Mode-coupling memory kernel from one triad of density modes

Problem

(a) Write the Mori–Zwanzig equation for the density correlator of a monatomic liquid and find its long-time limit.
(b) Project the fluctuating force on one pair of density modes, and sum over pairs to obtain the mode-coupling kernel.
(c) Find the kernel of the smallest closed set of modes of one wavenumber.
(d) Solve this model for the arrested fraction, and bound its relaxation time.
(e) Solve the general long-time equation for a shell of modes, and compare with (d).
(f) Evaluate the results for a model supercooled liquid with the atomic mass of sodium.

Conventions and premises

N classical atoms of mass M, with a central pair potential, obey Newton's equations in a periodic cube of edge L and volume V = L³. The number density is n = N/V. Averages ⟨…⟩ are canonical at temperature T, in a state that is taken to remain a homogeneous, stationary liquid. Put v² = k_BT/M. A prime is a time derivative and a star a complex conjugate. The letters q, k, p denote non-zero wavevectors in subscripts, scalar products and vector sums, and their lengths elsewhere.

The density mode, structure factor, direct correlation function and normalised correlator are defined by

ρ_q = Σ_j exp(i q·r_j),
S_q = ⟨|ρ_q|²⟩/N,
n c_q = 1 − 1/S_q,
φ_q(t) = ⟨ρ_q* ρ_q(t)⟩/(N S_q).

Three premises define the mode-coupling approximation.

P1, pair projection. The slow part of the fluctuating force is its projection on the products ρ_kρ_p with k + p = q. The remainder acts as an instantaneous friction ν > 0.

P2, factorisation. At equal times and under the projected dynamics, different pairs are uncorrelated, and for k ≠ p

⟨(ρ_kρ_p)* (ρ_kρ_p)(t)⟩ = N² S_k S_p φ_k(t) φ_p(t).

For k = p there are two pairings, and the right side is doubled.

P3, convolution approximation. For k + p = q, ⟨ρ_k* ρ_p* ρ_q⟩ = N S_q S_k S_p.

Solution

(a) Equation of motion and long-time limit

Each Cartesian velocity component has variance v² and is independent of the other components and of the positions. Since ρ′_q = i Σ_j (q·r′_j) exp(i q·r_j), it follows that ⟨|ρ′_q|²⟩ = N q² v². Stationarity gives ⟨ρ_q* ρ″_q⟩ = −N q² v², and ρ′_q, being odd in the velocities, is orthogonal to both ρ_q and ρ″_q. Removing from ρ″_q its projection on ρ_q and ρ′_q leaves the fluctuating force

R_q = ρ″_q + Ω_q² ρ_q,  with Ω_q² = q² v²/S_q.  (1)

The Mori–Zwanzig memory function is ⟨R_q* R_q(t)⟩/(N q² v²), where R_q evolves with the projected dynamics. By P1 it consists of the friction and a slow part, which is written Ω_q² m_q(t). The kernel m_q is then dimensionless, and

φ″_q + ν φ′_q + Ω_q² φ_q + Ω_q² ∫₀ᵗ m_q(t − u) φ′_q(u) du = 0,  (2)

with φ_q(0) = 1 and φ′_q(0) = 0.

Let y(s) and z(s) be s times the Laplace transforms of φ_q and m_q. The transform of (2) is (s + ν + Ω_q² z/s)(1 − y) = Ω_q² y/s, or

y/(1 − y) = s(s + ν)/Ω_q² + z.  (3)

Suppose that the long-time limits exist, and call f_q = φ_q(∞) the arrested fraction. By the final-value theorem, y → f_q and z → m_q(∞) as s → 0. Therefore

f_q/(1 − f_q) = m_q(∞).  (4)

(b) The kernel

The projection needs the overlap W = ⟨(ρ_kρ_p)* R_q⟩. Stationarity moves one time derivative from ρ″_q to the pair:

⟨(ρ_kρ_p)* ρ″_q⟩ = −⟨ρ′_k* ρ_p* ρ′_q⟩ − ⟨ρ_k* ρ′_p* ρ′_q⟩.

In the first average on the right, the two velocities must belong to the same atom. The sum over that atom builds the mode of wavevector q − k = p, so the average is N v² (q·k) S_p. The second is N v² (q·p) S_k. By P3, the term Ω_q² ρ_q of (1) contributes N v² q² S_k S_p. Using q² = q·k + q·p,

W = N v² [q² S_k S_p − (q·k) S_p − (q·p) S_k] = N v² n S_k S_p B,  (5)

where B = (q·k) c_k + (q·p) c_p.

For k ≠ p the pair has squared norm N² S_k S_p by P2. The projection of R_q on it is therefore (n v² B/N) ρ_kρ_p, whose autocorrelation is n² v⁴ B² S_k S_p φ_k φ_p. Dividing by N q² v² and by Ω_q² gives the contribution of one unordered pair:

m_q(t) from one pair = (n²/N) S_q S_k S_p B² q⁻⁴ φ_k(t) φ_p(t).  (6)

Different pairs add, by P2. A sum over all k counts each pair with k ≠ p twice, so it takes a factor 1/2. The pair k = p is counted once, and its doubled norm supplies the same factor. In a large, isotropic system Σ_k becomes V ∫ d³k/(2π)³, and n²V/N = n. Hence

m_q(t) = (n/2) ∫ d³k/(2π)³ S_q S_k S_p [(q·k) c_k + (q·p) c_p]² q⁻⁴ φ_k(t) φ_p(t),  (7)

with p = q − k. Equation (4) becomes f_q/(1 − f_q) = m_q[f], where m_q[f] is (7) with f_k f_p in place of φ_k φ_p. This is the general statement. The mass and the friction have dropped out of the equation for f_q, and the temperature enters through the structure factor.

(c) The triad

If q, k and p have one length q₀ and q = k + p, they form an equilateral triangle. A real density contains each mode together with its opposite. The smallest closed set of one wavenumber therefore has six wavevectors, ±q₁, ±q₂, ±q₃, with q₁ + q₂ + q₃ = 0. In the cube, with a positive integer ℓ, take

q₁ = (2πℓ/L)(1, −1, 0),
q₂ = (2πℓ/L)(0, 1, −1),
q₃ = (2πℓ/L)(−1, 0, 1),

so that q₀ = 2√2 πℓ/L. The model keeps the pairs formed from these six vectors and drops all others. Each vector is the sum of one such pair; for example, q₁ = (−q₂) + (−q₃).

Inversion and cyclic permutation of the axes map the six vectors onto one another. They thus share one S, one c, one Ω and one correlator φ. In the equilateral triangle q·k = q·p = q₀²/2, so B = q₀² c. With n c = (S − 1)/S, equation (6) gives

m(t) = λ φ(t)²,  with λ = λ₁ = S(S − 1)²/N.  (8)

If each mode belongs to G such triads, all with the same S and φ, the contributions add and λ = Gλ₁. Part (d) treats λ as a free positive parameter, so it covers both cases.

(d) Solution of the triad model

Equation (4) reads f/(1 − f) = λf². Either f = 0 or λf(1 − f) = 1. The second case has the roots

f₊ = [1 + √(1 − 4/λ)]/2,  f₋ = [1 − √(1 − 4/λ)]/2,  (9)

which are real for λ ≥ 4.

The choice among the roots uses one more premise.

P4, overdamped decay. The term φ″ in (2) is dropped, together with the initial condition on φ′, and φ(t) is taken to be non-negative and non-increasing.

Dropping φ″ removes s² from (3) and leaves (4) unchanged. With τ₀ = ν/Ω², equation (2) becomes

τ₀ φ′(t) = −φ(t) − ∫₀ᵗ m(t − u) φ′(u) du.

By P4, m(t − u) ≥ m(t) and φ′ ≤ 0. The last term, with its sign, is therefore at least m(t)[1 − φ(t)], and

τ₀ φ′ ≥ g(φ),  with g(φ) = −φ + λφ²(1 − φ).  (10)

For λ ≥ 4 we have g(f₊) = 0 and φ(0) > f₊. The comparison theorem for differential inequalities then gives φ(t) ≥ f₊ for all t. A bounded monotonic function has a limit, this limit solves (4), and f₊ is the largest solution. Hence

f = 0 for λ < 4,  f = f₊ for λ ≥ 4.

The arrested fraction jumps from 0 to 1/2 at λ = 4 and then rises as f − 1/2 = (1/2)√[(λ − 4)/λ].

By the classical fluctuation–dissipation theorem, the linear response of ρ_q to a weak potential switched on at t = 0 is the fraction 1 − φ(t) of its equilibrium value. For λ ≥ 4 this fraction saturates at 1 − f₊ ≤ 1/2.

For λ < 4, write −g(x) = xD(x), where D(x) = 1 − λx(1 − x) is positive. Inequality (10) limits the rate of decay to φD(φ)/τ₀. The time t_d that φ takes to fall from 3/4 to 1/4 is thus at least τ₀ times the integral of 1/(xD) from 1/4 to 3/4. In partial fractions,

1/(xD) = 1/x − (dD/dx)/(2D) + λ/(2D).

The middle term integrates to zero because D(1/4) = D(3/4). The other two give

t_d ≥ τ₀ [ln 3 + 2b arctan(b/2)],  with b = √[λ/(4 − λ)].  (11)

The decay time therefore diverges as λ approaches 4 from below.

A threshold λ_c in the coupling is a threshold S_c in the structure factor, with S_c(S_c − 1)² = w and w = Nλ_c/G. The substitution S_c = (2/3)(1 + cosh θ) turns this cubic into cosh 3θ = 27w/2 − 1. For w > 4/27,

S_c = (2/3){1 + cosh[(1/3) arcosh(27w/2 − 1)]}.  (12)

(e) Comparison with the general kernel

In (7), keep the modes whose lengths lie between q₀ − Δ/2 and q₀ + Δ/2, and give them a common structure factor S. Drop every pair with a member outside this shell. The correlators may still depend on wavenumber. Since c_k = c_p = c, the bracket in (7) is c(q·k + q·p) = c q² for every retained pair.

After integration over the azimuth about q, the volume element is d³k = (2π/q) k p dk dp, on the domain |k − p| ≤ q ≤ k + p. Take Δ ≤ 2q₀/3, so that any three lengths in the shell satisfy these inequalities. The double integral then factorises:

m_q(t) = λ (q₀/q) ψ(t)²,  with ψ(t) = (q₀Δ)⁻¹ ∫ k φ_k(t) dk,  (13)

where the integral runs across the shell and

λ = S(S − 1)² q₀Δ²/(8π²n) = Gλ₁,  G = V q₀Δ²/(8π²).  (14)

For q = q₀ the allowed vectors k fill a volume 2πq₀Δ². Multiplying by the density of modes V/(2π)³ and by 1/2 gives G, which is thus the number of triads containing that mode in the continuum count. At fixed n and S, one triad contributes in proportion to 1/N while G grows in proportion to N, so λ is independent of the size of the system.

Put μ = λψ(∞)² and δ = Δ/q₀. Equations (4) and (13) give

f_q = μq₀/(q + μq₀).  (15)

Insert this in the definition of ψ, with x = k/q₀ running from 1 − δ/2 to 1 + δ/2:

ψ(∞) = δ⁻¹ ∫ μx/(x + μ) dx = μ − (2μ²/δ) artanh[δ/(2 + 2μ)],
λ = μ/ψ(∞)².  (16)

Equations (15) and (16) give all positive solutions in closed form, with μ > 0 as parameter.

The quantity 1/√λ is the average of x√μ/(x + μ) over the shell. This function rises with μ for μ < x and falls for μ > x. Hence λ(μ) takes its least value λ_c between μ = 1 − δ/2 and μ = 1 + δ/2, and above that interval it increases without bound. A positive solution exists if and only if λ ≥ λ_c, and a root with μ > 1 + δ/2 is the largest one.

For a thin shell, the series of artanh gives

ψ(∞) = μ/(1 + μ) − μ²δ²/[12(1 + μ)³] + O(δ⁴),
λ = (1 + μ)²/μ + δ²/6 + O(δ⁴).

At the centre of the shell f = μ/(1 + μ), so (1 + μ)²/μ = 1/[f(1 − f)]. Therefore

(λ − δ²/6) f(1 − f) = 1 + O(δ⁴),  λ_c = 4 + δ²/6 + O(δ⁴).  (17)

As δ → 0 at fixed λ, the general equation reduces to the triad equation λf(1 − f) = 1. To order δ², the width of the shell shifts the coupling by δ²/6.

(f) Numbers

The mass is M = 22.99 amu, that of sodium. All other parameters are assumed, so the results belong to the model and not to liquid sodium. They are N = 150, L = 1.8 nm, ℓ = 4, Δ = 5 nm⁻¹, T = 300 K, ν = 20 ps⁻¹ and the four values of S in the table.

These give n = 25.7 nm⁻³, q₀ = 19.7 nm⁻¹ and G = 36.5. The relative width is δ = 0.253, which satisfies δ ≤ 2/3.

In the table, "f, triads" is the result of (d) with λ = Gλ₁. The column "f, shell" is the largest solution of the general equation at q = q₀, from (15) and (16).

S | λ₁ | λ = Gλ₁ | f, triads | f, shell
3.0 | 0.0800 | 2.92 | 0 | 0
3.2 | 0.103 | 3.76 | 0 | 0
3.5 | 0.146 | 5.32 | 0.7489 | 0.7481
4.0 | 0.240 | 8.75 | 0.8684 | 0.8682

Thresholds. A single triad has λ₁ < 4 in all four rows and does not arrest. By (12) with G = 1 it would need S_c = 9.11. With G triads, (12) gives S_c = 3.250. For the shell, minimising λ(μ) in (16) gives λ_c = 4.01073, against 4.01069 from (17). The corresponding structure factor is S_c = 3.252.

Decay times. For G triads at S = 3.0, τ₀ = 1.42 ps, and (11) gives t_d ≥ 4.76 ps. At S = 3.2, τ₀ = 1.51 ps and t_d ≥ 15.1 ps.

Arrested state. At S = 3.5, the triad result exceeds the shell result at q₀ by 0.10 per cent. The shell solution has μ = 2.97. By (15), its arrested fraction falls from 0.773 at the inner edge to 0.725 at the outer edge, whereas the triad model assigns the single value 0.749 to all its modes.

The arrested fraction is plotted against S at fixed N = 150, G = 36.5 and δ = 0.253, for the triad model and for the largest shell solution at the edges q = q₀ ∓ Δ/2. The triad result jumps from 0 to 1/2 at S_c = 3.250 and then rises with a square-root onset; the shell arrests almost at the same place, at 3.252. Beyond these thresholds the triad curve runs between those of the two edges, which draw closer together as S grows.

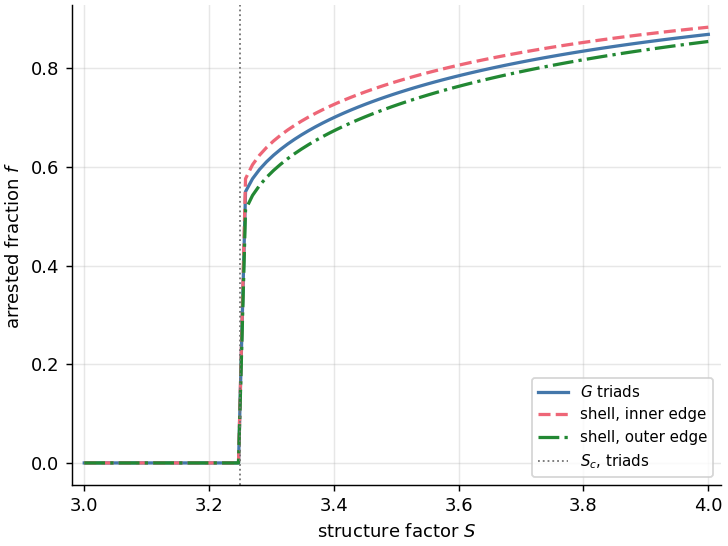

